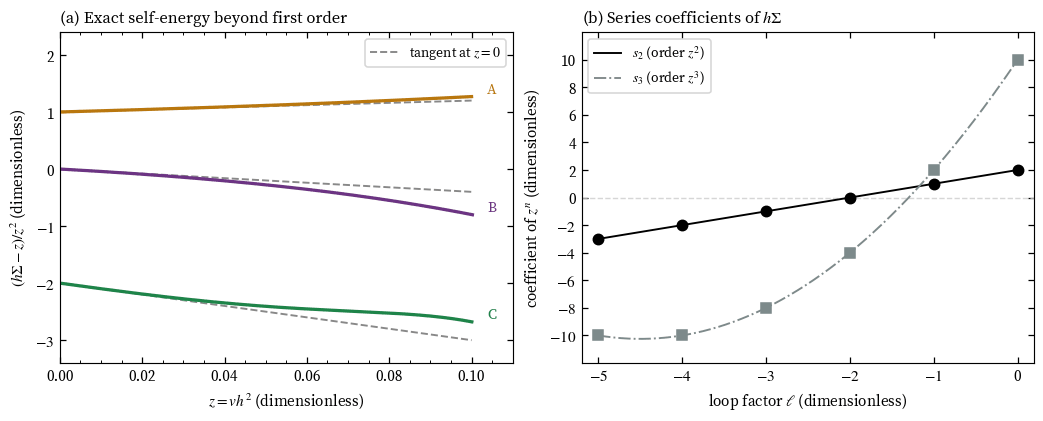

The three solid curves in (a) came out without their loop factors. The green one, C, starts low and falls, then flattens. Can I get its $\ell$ back from the shape alone?

The model is a toy: space and time are shrunk to a point, so the mean-field propagator $h$, the interaction $v$ and the self-energy $\Sigma$ are plain numbers, and the exact answer comes from an ordinary integral. Each closed fermion loop in a diagram contributes a factor $\ell$, which is minus the number of fermion species.

With $z=vh^2$, the series is $h\Sigma=z+s_2z^2+s_3z^3+\dots$, so the plotted quantity is

$$\frac{h\Sigma-z}{z^2}=s_2+s_3z+\dots$$

The height at the left edge is therefore $s_2$, and the starting slope is $s_3$. I take the height where C meets the axis, find it on the black line in (b), and go down to the scale: $\ell=-4$. Four species, then.

The slope hasn't been used yet, so it can test this. At third order there are 10 diagrams without a loop, 9 with one loop and 1 with two:

$$s_3=10+9(-4)+(-4)^2=10-36+16=-10.$$

Over a $z$ range of 0.1, the tangent should drop by one full unit. The dashed line under C does just that. Four species it is.

Would the slope have been enough by itself? No: the grey squares in (b) reach the same height twice. Going from four species to five makes the one-loop part more negative by 9, while the two-loop part grows from 16 to 25, also by 9. The changes cancel. A five-species curve would leave the axis parallel to C, one unit lower. The starting height tells them apart at a glance.

The slope also has to be taken right at the axis. From end to end, C falls by only about 0.7, an average slope near $-7$. Put through the grey curve, that gives $\ell\approx-2.7$, which is no whole number of species. The flattening is the work of fourth and higher orders.

Same procedure for the other two. One of them starts at zero height, which the black line assigns to $\ell=-2$, the case of ordinary spin-½ electrons. Second order has two exchange diagrams and one bubble diagram; the bubble counts once per spin, with a minus sign, so the sum is $2-2=0$. In this model, the first correction beyond $h\Sigma=z$ for such electrons is third order, and that curve's initial tilt shows its sign.